\section*{Question: where do the cross terms go in the PAW form of an operator?}

In the projector augmented-wave (PAW) method the all-electron wave function is $\psi=T\tilde\psi$, where $T$ is the identity plus a sum over atoms. If I multiply out $T^\dagger AT$, I get terms that couple the smooth function $\tilde\psi$ to the partial waves, and terms that couple different atoms. The formula I am supposed to reach has neither: it is just $A$ plus one matrix per atom. Which assumptions remove the other terms? Do they still go away when $A$ contains derivatives? I would like to see this carried through for the momentum matrix element between the 3s and 3p states of silicon.

\section*{Answer}

Part of the cross terms is absorbed into the matrix of each atom. The rest vanishes for local and semilocal operators, including those with derivatives up to second order, under the premises (P1) to (P4) below, which include non-overlapping spheres and complete partial waves. Under these conditions each remaining term pairs a function confined to a sphere with a function that is zero in that sphere. Problems 1 to 3 below prove this, Problems 4 and 5 work out the overlap, the kinetic energy and the momentum, and Problems 6 to 8 apply the result to a model silicon atom.

\subsection*{Conventions and premises}

I use Hartree atomic units: lengths are in bohr ($a_0$), energies in hartree and momenta in $\hbar/a_0$. Spin is omitted, the momentum operator is $\hat{\mathbf p}=-\mathrm i\nabla$, the spherical harmonics $Y_{lm}$ are orthonormal, and radial functions are real. A prime means $d/dr$.

Atom $\mu$ is the centre of a sphere $\Omega_\mu$ of radius $r_c$. An index $i$ collects the atom, the angular momentum $(l,m)$ and a counter, and $i\in\mu$ means that $i$ belongs to atom $\mu$. To each $i$ belong an all-electron partial wave $\phi_i$, a smooth partial wave $\tilde\phi_i$ and a projector function $\tilde p_i$. The transformation is
\begin{equation}\label{eq:T}
T=1+\sum_i\bigl(|\phi_i\rangle-|\tilde\phi_i\rangle\bigr)\langle\tilde p_i| .
\end{equation}
There are four premises.
\begin{itemize}
\item[(P1)] The spheres do not overlap.
\item[(P2)] The waves $\phi_i$ and $\tilde\phi_i$ are equal outside their own sphere, and they have the same value and radial slope on its surface.
\item[(P3)] Each $\tilde p_i$ vanishes outside its own sphere, and $\langle\tilde p_i|\tilde\phi_j\rangle=\delta_{ij}$ for $i,j$ on the same atom.
\item[(P4)] The partial waves are complete: inside each sphere, every smooth function under consideration is a linear combination of that atom's $\tilde\phi_i$.
\end{itemize}
Smooth functions and smooth partial waves have continuous first derivatives. All integrals written below are taken to exist, and infinite sums are taken to converge well enough to be differentiated and integrated term by term.

\subsection*{Problem 1: the pieces of a transformed function}

For a smooth function $\tilde\psi$ put $c_i=\langle\tilde p_i|\tilde\psi\rangle$. Define the one-centre functions
\begin{equation}\label{eq:one}
\psi^\mu=\sum_{i\in\mu}c_i\phi_i,\qquad
\tilde\psi^\mu=\sum_{i\in\mu}c_i\tilde\phi_i ,
\end{equation}
and the differences
\begin{equation}
d^\psi_\mu=\psi^\mu-\tilde\psi^\mu,\qquad
e^\psi_\mu=\tilde\psi-\tilde\psi^\mu .
\end{equation}
Express $\psi=T\tilde\psi$ through them, and find where each difference vanishes.

\textbf{Solution.} Applying \eqref{eq:T} and grouping the terms by atom gives
\begin{equation}\label{eq:psi}
\psi=\tilde\psi+\sum_\mu d^\psi_\mu .
\end{equation}
By (P2), $d^\psi_\mu$ is zero outside $\Omega_\mu$ and has zero value and slope on the surface.

By (P4), $\tilde\psi=\sum_{j\in\mu}\gamma_j\tilde\phi_j$ inside $\Omega_\mu$, with some coefficients $\gamma_j$. The projector $\tilde p_i$ vanishes outside the sphere, so this expansion may be inserted in $c_i$, and (P3) gives $c_i=\gamma_i$. Hence $\tilde\psi=\tilde\psi^\mu$ in the sphere. The two differences therefore occupy complementary regions:
\begin{equation}\label{eq:supp}
d^\psi_\mu=0\ \text{ outside }\Omega_\mu,\qquad
e^\psi_\mu=0\ \text{ inside }\Omega_\mu .
\end{equation}
Together with (P1), this makes $\psi$ equal to $\psi^\mu$ inside $\Omega_\mu$ and equal to $\tilde\psi$ between the spheres.

\subsection*{Problem 2: an identity for any linear operator}

Let $\chi=T\tilde\chi$ be a second function, with its own one-centre functions and differences. Without using \eqref{eq:supp}, write $\langle\chi|A|\psi\rangle$ as a smooth term, one-centre terms and a remainder.

\textbf{Solution.} Insert \eqref{eq:psi} on both sides of $A$:
\begin{equation}\label{eq:four}
\begin{split}
\langle\chi|A|\psi\rangle={}&\langle\tilde\chi|A|\tilde\psi\rangle
+\sum_\mu\Bigl[\langle\tilde\chi|A|d^\psi_\mu\rangle+\langle d^\chi_\mu|A|\tilde\psi\rangle\Bigr]\\
&+\sum_{\mu,\nu}\langle d^\chi_\mu|A|d^\psi_\nu\rangle .
\end{split}
\end{equation}
The square bracket holds the cross terms of your question. In the bracket of atom $\mu$, substitute $\tilde\chi=\tilde\chi^\mu+e^\chi_\mu$ and $\tilde\psi=\tilde\psi^\mu+e^\psi_\mu$. The two terms without an $e$ combine with the term $\nu=\mu$ of the double sum:
\begin{equation}
\begin{split}
&\langle\tilde\chi^\mu|A|d^\psi_\mu\rangle+\langle d^\chi_\mu|A|\tilde\psi^\mu\rangle+\langle d^\chi_\mu|A|d^\psi_\mu\rangle\\
&\qquad=\langle\chi^\mu|A|\psi^\mu\rangle-\langle\tilde\chi^\mu|A|\tilde\psi^\mu\rangle .
\end{split}
\end{equation}
To check this, expand the right side with $\chi^\mu=\tilde\chi^\mu+d^\chi_\mu$ and $\psi^\mu=\tilde\psi^\mu+d^\psi_\mu$. Equation \eqref{eq:four} becomes
\begin{equation}\label{eq:id}
\langle\chi|A|\psi\rangle=\langle\tilde\chi|A|\tilde\psi\rangle
+\sum_\mu\Bigl[\langle\chi^\mu|A|\psi^\mu\rangle-\langle\tilde\chi^\mu|A|\tilde\psi^\mu\rangle\Bigr]+X ,
\end{equation}
with the remainder
\begin{equation}\label{eq:X}
X=\sum_\mu\Bigl[\langle e^\chi_\mu|A|d^\psi_\mu\rangle+\langle d^\chi_\mu|A|e^\psi_\mu\rangle\Bigr]
+\sum_{\mu\ne\nu}\langle d^\chi_\mu|A|d^\psi_\nu\rangle .
\end{equation}
These steps use the linearity of $A$ and none of the four premises.

\subsection*{Problem 3: local and semilocal operators}

Call $A$ local if it multiplies by a function. Call it semilocal if it is a differential operator of at most second order, or if it has the form $\sum_l v_l(r)\Pi_l$, where $\Pi_l$ projects on angular momentum $l$ about one atom and $v_l$ vanishes outside that atom's sphere.

(a) Show that $X=0$ for such operators, and find $T^\dagger AT$. (b) Show by an example that (P1) to (P4) do not make $X$ vanish for a general operator.

\textbf{Solution.} (a) These operators share two properties.
\begin{itemize}
\item[(L1)] If $f$ vanishes inside a sphere, so does $Af$.
\item[(L2)] If $f$ vanishes outside a sphere and has zero value and slope on its surface, then $Af$ vanishes outside it and has no delta function on the surface.
\end{itemize}
For multiplication both are immediate. A derivative at a point is fixed by $f$ in an arbitrarily small neighbourhood of that point, so it vanishes in any open region where $f$ does. A surface delta function comes from differentiating a jump. In (L2) neither $f$ nor its first derivatives jump, so two differentiations produce none. Finally, $\Pi_l$ mixes the values of $f$ on one shell of fixed radius. The shells on which $v_l$ acts lie in a single sphere, which by (P1) meets no other.

Now take the three kinds of term in \eqref{eq:X}. By (L2), $Ad^\psi_\mu$ is confined to $\Omega_\mu$, where $e^\chi_\mu=0$, so the first vanishes. By (L1), $Ae^\psi_\mu$ is zero in $\Omega_\mu$, and $d^\chi_\mu$ is zero elsewhere, so the second vanishes. In the third, $Ad^\psi_\nu$ is confined to $\Omega_\nu$ and $d^\chi_\mu$ to $\Omega_\mu$, and by (P1) these do not overlap. Thus $X=0$.

Insert the sums \eqref{eq:one} in \eqref{eq:id}. The ket supplies the coefficients $\langle\tilde p_j|\tilde\psi\rangle$ and the bra supplies $\langle\tilde\chi|\tilde p_i\rangle$. Since $\langle\chi|A|\psi\rangle=\langle\tilde\chi|T^\dagger AT|\tilde\psi\rangle$, we obtain
\begin{equation}\label{eq:main}
\boxed{\,T^\dagger AT=A+\sum_\mu\sum_{i,j\in\mu}|\tilde p_i\rangle\,\Delta A_{ij}\,\langle\tilde p_j|\,}
\end{equation}
with
\begin{equation}\label{eq:dA}
\Delta A_{ij}=\langle\phi_i|A|\phi_j\rangle-\langle\tilde\phi_i|A|\tilde\phi_j\rangle .
\end{equation}
This holds under (P1) to (P3), between smooth functions that obey (P4). The proof does not require $A$ to be Hermitian.

Outside the sphere $\phi_i=\tilde\phi_i$ by (P2), and $A\phi_j=A\tilde\phi_j$ by (L2). The outer parts of the two integrals in \eqref{eq:dA} therefore cancel, and both may be restricted to the sphere. I mark such a restricted integral with a subscript $\Omega$.

(b) Take one atom and $\tilde\chi=\tilde\psi$, with differences $d$ and $e$ that are both nonzero. By \eqref{eq:supp} they are orthogonal. For the separable operator $A=|g\rangle\langle g|$ with $g=d+e$,
\begin{equation}
X=\langle e|g\rangle\langle g|d\rangle+\langle d|g\rangle\langle g|e\rangle
=2\langle d|d\rangle\langle e|e\rangle>0 .
\end{equation}
This operator connects the inside of the sphere with the outside, and its remainder survives although the partial waves are complete.

\subsection*{Problem 4: overlap and kinetic energy}

Write $\phi_i=R_i(r)Y_{l_im_i}$ and $\tilde\phi_i=\tilde R_i(r)Y_{l_im_i}$. Reduce \eqref{eq:main} to radial integrals for $A=1$ and for $A=K=-\tfrac12\nabla^2$, and show that the kinetic correction is a symmetric matrix.

\textbf{Solution.} Abbreviate $\delta^{\mathrm{ang}}_{ij}=\delta_{l_il_j}\delta_{m_im_j}$. For $A=1$, the orthonormality of the harmonics gives the overlap operator
\begin{equation}
S=T^\dagger T=1+\sum_\mu\sum_{i,j\in\mu}|\tilde p_i\rangle\,\Delta S_{ij}\,\langle\tilde p_j| ,
\end{equation}
where
\begin{equation}\label{eq:dS}
\Delta S_{ij}=\delta^{\mathrm{ang}}_{ij}\int_0^{r_c}\bigl(R_iR_j-\tilde R_i\tilde R_j\bigr)r^2\,dr .
\end{equation}
The normalisation of $\psi$ is thus $\langle\tilde\psi|S|\tilde\psi\rangle=1$. Multiplying $H\psi=E\psi$ by $T^\dagger$ turns it into the generalised eigenvalue equation $T^\dagger HT\tilde\psi=ES\tilde\psi$.

On a function of angular momentum $l$, the operator $K$ acts on the radial part as
\begin{equation}
KR=-\frac{1}{2r^2}\bigl(r^2R'\bigr)'+\frac{l(l+1)}{2r^2}R .
\end{equation}
For two partial waves with the same $(l,m)$, one integration by parts gives
\begin{equation}
\begin{split}
\langle\phi_i|K|\phi_j\rangle_\Omega={}&\frac12\int_0^{r_c}\bigl[r^2R_i'R_j'+l(l+1)R_iR_j\bigr]dr\\
&-\frac12r_c^2R_i(r_c)R_j'(r_c) .
\end{split}
\end{equation}
The surface term need not be symmetric in $i$ and $j$. It contains a value and a slope at $r_c$, however, so by (P2) the smooth partial waves have the same surface term. It cancels in the difference:
\begin{equation}\label{eq:dK}
\begin{split}
\Delta K_{ij}=\frac{\delta^{\mathrm{ang}}_{ij}}{2}\int_0^{r_c}\Bigl[&r^2\bigl(R_i'R_j'-\tilde R_i'\tilde R_j'\bigr)\\
&+l_i(l_i+1)\bigl(R_iR_j-\tilde R_i\tilde R_j\bigr)\Bigr]dr .
\end{split}
\end{equation}
This matrix is real and symmetric, and in \eqref{eq:main} it gives the kinetic correction.

\subsection*{Problem 5: momentum between s and p partial waves}

From here on, label the radial functions by $l$. Let $\phi_s=R_0Y_{00}$ and $\phi_z=R_1Y_{10}$, with $Y_{00}=1/\sqrt{4\pi}$ and $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$, and likewise for the smooth waves. Find the corrections $\Delta p_{zs}$ and $\Delta p_{sz}$ for $A=\hat p_z$, and show that they are complex conjugates.

\textbf{Solution.} The momentum is a differential operator of first order, so \eqref{eq:main} applies. Since $\partial r/\partial z=\cos\theta$,
\begin{equation}
\partial_z\phi_s=\frac{R_0'\cos\theta}{\sqrt{4\pi}}=\frac{1}{\sqrt3}R_0'\,Y_{10} .
\end{equation}
The derivative is a pure $Y_{10}$ function, so its overlap with every other harmonic is zero. Define
\begin{equation}\label{eq:J}
J=\int_0^{r_c}R_1R_0'\,r^2dr,\qquad
\tilde J=\int_0^{r_c}\tilde R_1\tilde R_0'\,r^2dr .
\end{equation}
Then $\langle\phi_z|\hat p_z|\phi_s\rangle_\Omega=-\mathrm iJ/\sqrt3$, and
\begin{equation}\label{eq:dP}
\Delta p_{zs}=\mathrm i\,\Delta P,\qquad
\Delta P=-\frac{J-\tilde J}{\sqrt3} .
\end{equation}

For the opposite order we need
\begin{equation}
\partial_z(R_1\cos\theta)=R_1'\cos^2\theta+\frac{R_1}{r}\sin^2\theta .
\end{equation}
The angular averages of $\cos^2\theta$ and $\sin^2\theta$ are $1/3$ and $2/3$, so
\begin{equation}
\begin{split}
\langle\phi_s|\hat p_z|\phi_z\rangle_\Omega
&=-\frac{\mathrm i}{\sqrt3}\int_0^{r_c}R_0\Bigl(R_1'+\frac{2R_1}{r}\Bigr)r^2dr\\
&=-\frac{\mathrm i}{\sqrt3}\Bigl[r_c^2R_0(r_c)R_1(r_c)-J\Bigr].
\end{split}
\end{equation}
The second line follows by parts, because the integrand is $R_0\,(r^2R_1)'$. Where the surface term is nonzero, the momentum matrix restricted to the sphere is not Hermitian. By (P2) the smooth waves again have the same surface term, and the difference is $\Delta p_{sz}=-\mathrm i\,\Delta P=\Delta p_{zs}^*$.

\subsection*{Problem 6: a model silicon atom}

Represent the 3s and 3p states of silicon by normalised hydrogen-like orbitals with assumed effective charges $Z_0=6$ and $Z_1=4.5$. With $a=Z_0/3$ and $b=Z_1/3$,
\begin{equation}\label{eq:R}
\begin{split}
R_0&=2a^{3/2}\Bigl(1-2ar+\frac23a^2r^2\Bigr)e^{-ar},\\
R_1&=\frac{4\sqrt2}{3}\,b^{5/2}\,r\Bigl(\frac{br}{2}-1\Bigr)e^{-br}.
\end{split}
\end{equation}
The signs make both outermost lobes positive. Take one sphere with an assumed radius $r_c=2.2$ bohr. Every number below belongs to this model.

Construct nodeless smooth partial waves and their projectors, one for each $(l,m)$ with $l=0,1$. Then evaluate the overlap and kinetic corrections.

\textbf{Solution.} The 3s function has nodes at $r=(3\pm\sqrt3)/2a$, that is at 0.317 and 1.18 bohr. The 3p function has one at $r=2/b=1.33$ bohr. All three lie inside the sphere. Keep $\tilde R_l=R_l$ outside, and inside put
\begin{equation}
\tilde R_l=r^l\bigl(\alpha_l+\beta_lr^2\bigr).
\end{equation}
With $f_l=R_l/r^l$, matching the value and the slope at $r_c$ fixes
\begin{equation}\label{eq:match}
\beta_l=\frac{f_l'(r_c)}{2r_c},\qquad
\alpha_l=f_l(r_c)-\beta_lr_c^2 .
\end{equation}
This satisfies (P2). The factor $\alpha_l+\beta_lr^2$ is monotonic in $r$, and for the chosen radius it is positive both at the origin and at $r_c$. The smooth waves therefore have no radial node.

For the projectors, let $w(r)=(1-r^2/r_c^2)^2$ inside the sphere and $w=0$ outside, and set
\begin{equation}
\tilde p_{lm}=C_l\,r^l\,w(r)\,Y_{lm} .
\end{equation}
Projectors and partial waves with different $(l,m)$ are orthogonal through their harmonics. The remaining condition in (P3) is $C_l\int_0^{r_c}r^{l+2}w\tilde R_l\,dr=1$. Expanding the square gives
\begin{equation}
\int_0^1x^n(1-x^2)^2dx=\frac{8}{(n+1)(n+3)(n+5)} ,
\end{equation}
and using this with $n=2l+2$ and $n=2l+4$ gives
\begin{equation}
\frac1{C_l}=\frac{8\,r_c^{2l+3}}{(2l+5)(2l+7)}
\Bigl[\frac{\alpha_l}{2l+3}+\frac{\beta_lr_c^2}{2l+9}\Bigr].
\end{equation}

Take $\tilde\phi_s$ and $\tilde\phi_z$ as the smooth 3s and 3p$_z$ states. Each obeys (P4), with coefficient one on its own projector and zero on the others. Hence $T\tilde\phi_s=\phi_s$ and $T\tilde\phi_z=\phi_z$. The table gives the coefficients, the smooth expectation values over all space, and the corrections \eqref{eq:dS} and \eqref{eq:dK}, in atomic units.

\begin{center}
\begin{tabular}{lcc}
 & 3s ($l=0$) & 3p ($l=1$)\\ \hline
$\alpha_l$ & $0.5441$ & $0.1720$\\
$\beta_l$ & $-0.0391$ & $-0.0098$\\
$C_l$ & $2.5628$ & $5.0784$\\
$\langle\tilde\phi|\tilde\phi\rangle$ & $1.2090$ & $0.9546$\\
$\Delta S$ & $-0.2090$ & $0.0454$\\
$\langle\tilde\phi|K|\tilde\phi\rangle$ & $0.2805$ & $0.3260$\\
$\Delta K$ & $1.7195$ & $0.7990$
\end{tabular}
\end{center}

In each column the smooth norm and $\Delta S$ add up to one. The kinetic terms add up to 2.0000 and 1.1250 hartree. These equal $a^2/2$ and $b^2/2$, the kinetic energies that the virial theorem gives for the Coulomb eigenstates \eqref{eq:R}.

\subsection*{Problem 7: the 3s--3p momentum matrix element}

Write $\langle\phi_z|\hat p_z|\phi_s\rangle=\mathrm iP$. (a) Find $P$ from the smooth states and \eqref{eq:main}. (b) Find it directly from \eqref{eq:R}. (c) Repeat (a) for the assumed radii 1.8 and 2.6 bohr.

\textbf{Solution.} (a) The projections of the two smooth states pick the single element $\Delta p_{zs}$ out of the double sum in \eqref{eq:main}. Therefore
\begin{equation}\label{eq:P}
P=\tilde P+\Delta P,\qquad
\tilde P=-\frac1{\sqrt3}\Bigl[\tilde J+\int_{r_c}^\infty R_1R_0'\,r^2dr\Bigr].
\end{equation}
Inside the sphere $\tilde R_0'=2\beta_0r$, so
\begin{equation}
\tilde J=2\beta_0\Bigl(\frac{\alpha_1r_c^5}{5}+\frac{\beta_1r_c^7}{7}\Bigr)=-0.1115 .
\end{equation}
For the all-electron integrals, differentiate \eqref{eq:R}:
\begin{equation}
R_0'=2a^{5/2}\Bigl(-3+\frac{10}{3}ar-\frac23a^2r^2\Bigr)e^{-ar}.
\end{equation}
With $\sigma=a+b$ the integrand is
\begin{equation}\label{eq:integrand}
\begin{split}
R_1R_0'\,r^2=\frac{8\sqrt2}{3}(ab)^{5/2}e^{-\sigma r}\Bigl[&3r^3-\Bigl(\frac{10a}{3}+\frac{3b}{2}\Bigr)r^4\\
&+\frac{2a^2+5ab}{3}r^5-\frac{a^2b}{3}r^6\Bigr].
\end{split}
\end{equation}
Its integral over the sphere is $J=-0.0309$, and its integral from $r_c$ to infinity is $-0.6065$. Equations \eqref{eq:dP} and \eqref{eq:P} then give, in units of $\hbar/a_0$,
\begin{equation}
\tilde P=0.4145,\qquad \Delta P=-0.0465,\qquad P=0.3680 .
\end{equation}
The smooth term alone is too large by 13 percent. Dividing it by the square root of the product of the two smooth norms gives $0.3858$, so normalising the smooth states does not replace the correction.

(b) Integrate \eqref{eq:integrand} over all $r$ with $\int_0^\infty r^ne^{-\sigma r}dr=n!/\sigma^{n+1}$. The bracket, with its exponential, contributes
\begin{equation}
\begin{split}
&\frac{3\cdot3!}{\sigma^4}-\Bigl(\frac{10a}{3}+\frac{3b}{2}\Bigr)\frac{4!}{\sigma^5}
+\frac{2a^2+5ab}{3}\,\frac{5!}{\sigma^6}-\frac{a^2b}{3}\,\frac{6!}{\sigma^7}\\
&\qquad=\frac{6(a-b)(3a^2-14ab+3b^2)}{\sigma^7}.
\end{split}
\end{equation}
Restoring the prefactor and multiplying by $-1/\sqrt3$ gives
\begin{equation}\label{eq:closed}
P=16\sqrt{\frac23}\;\frac{(ab)^{5/2}(a-b)(14ab-3a^2-3b^2)}{(a+b)^7}=0.3680 ,
\end{equation}
in agreement with (a). The factor $a-b$ shows that the element vanishes when both orbitals belong to the same Coulomb potential. A nonzero result in this model thus requires two different effective charges.

(c) Each radius has its own coefficients \eqref{eq:match}, and with them its own $\tilde P$ and $\Delta P$.

\begin{center}
\begin{tabular}{cccc}
$r_c$ (bohr) & $\tilde P$ & $\Delta P$ & $\tilde P+\Delta P$\\ \hline
1.8 & $0.3531$ & $0.0149$ & $0.3680$\\
2.2 & $0.4145$ & $-0.0465$ & $0.3680$\\
2.6 & $0.4263$ & $-0.0583$ & $0.3680$
\end{tabular}
\end{center}

The correction changes sign between the first two radii. The division into a smooth part and a one-centre part depends on the chosen sphere, while the sum equals \eqref{eq:closed}, which does not contain $r_c$.

The sphere radius $r_c$ is varied continuously in the figure, which shows $\tilde P$, $\Delta P$ and their sum for the fixed charges $Z_0=6$ and $Z_1=4.5$, with the smooth waves matched anew at each radius. The smooth term is too large at intermediate radii and too small on either side, so the correction changes sign twice in the range shown. The sum stays at $P=0.3680$ in units of $\hbar/a_0$ throughout.

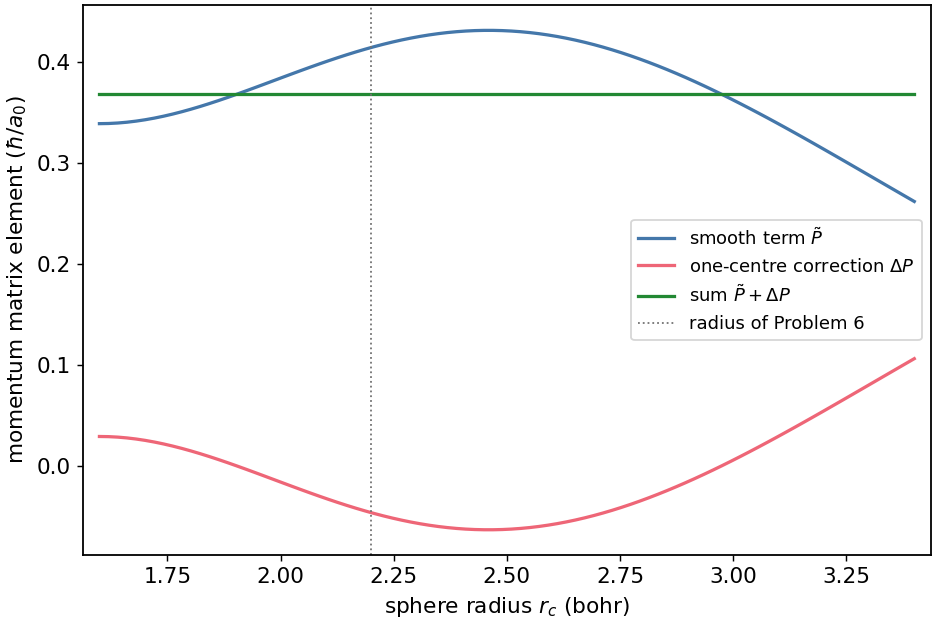

\subsection*{Problem 8: the same element for a deformed 3s state}

Return to $r_c=2.2$ bohr. Keep $\tilde\chi=\tilde\phi_z$, but deform the smooth 3s state to
\begin{equation}
\tilde\psi=\tilde\phi_s+\eta\,w(r)Y_{00} ,
\end{equation}
with an assumed amplitude $\eta=0.1$ in atomic units. Leave it unnormalised, since every term of the matrix element is linear in it. Compare \eqref{eq:main} with the direct value of $\langle\phi_z|\hat p_z|T\tilde\psi\rangle$, account for the difference, and remove it.

\textbf{Solution.} The projection on the s projector is now
\begin{equation}
c_s=1+\eta\kappa,\qquad
\kappa=C_0\int_0^{r_c}w^2r^2dr=1.0081 .
\end{equation}
Put $u=w-\kappa\tilde R_0$. The definitions of Problem 1 give
\begin{equation}
e^\psi=\eta\,uY_{00},\qquad
\psi=T\tilde\psi=\bigl(c_sR_0+\eta u\bigr)Y_{00} .
\end{equation}
Inside the sphere $w$ contains a term in $r^4$ and $\tilde R_0$ does not. So $e^\psi$ is not zero there, and (P4) is violated. Using \eqref{eq:main} regardless gives $\mathrm iP_1$, with
\begin{equation}
P_1=-\frac1{\sqrt3}\int_0^\infty\tilde R_1\bigl(\tilde R_0+\eta w\bigr)'r^2dr+c_s\,\Delta P=0.3837 .
\end{equation}
The direct value is $\mathrm iP_{\mathrm{dir}}$, with
\begin{equation}
P_{\mathrm{dir}}=-\frac1{\sqrt3}\int_0^\infty R_1\bigl(c_sR_0+\eta u\bigr)'r^2dr=0.3696 .
\end{equation}
By \eqref{eq:id}, the difference between the two matrix elements is the remainder \eqref{eq:X}. There is one atom and $e^\chi=0$, so a single term is left, $X=\langle d^\chi|\hat p_z|e^\psi\rangle=\mathrm iP_X$, where
\begin{equation}\label{eq:PX}
P_X=-\frac{\eta}{\sqrt3}\int_0^{r_c}\bigl(R_1-\tilde R_1\bigr)u'\,r^2dr=-0.0141 .
\end{equation}
The error is of first order in the part of $\tilde\psi$ that the partial waves miss.

To remove it, add a second pair of s partial waves, $\phi_2=\tilde\phi_2=uY_{00}$. This pair satisfies (P2), and $\langle\tilde p_{00}|\tilde\phi_2\rangle=\kappa-\kappa=0$. Because $u$ and $\tilde R_0$ are linearly independent in the sphere, there is an s projector $\tilde p_2$ confined to it with $\langle\tilde p_2|\tilde\phi_s\rangle=0$ and $\langle\tilde p_2|\tilde\phi_2\rangle=1$. Thus (P3) holds for the enlarged set.

The new pair adds nothing to \eqref{eq:T}, so $T$ and $\psi$ are unchanged. But now $\tilde\psi=c_s\tilde\phi_s+\eta\tilde\phi_2$ obeys (P4), and the matrix element of \eqref{eq:main} gains the term
\begin{equation}
\eta\,\Delta p_{z2}=\eta\,\langle\phi_z-\tilde\phi_z|\hat p_z|\tilde\phi_2\rangle=\mathrm iP_X .
\end{equation}
This is the remainder \eqref{eq:PX}. With the completed set of partial waves, the transformed momentum operator gives $P_1+P_X=0.3696$ in units of $\hbar/a_0$, equal to the all-electron value for the deformed 3s state of the model atom.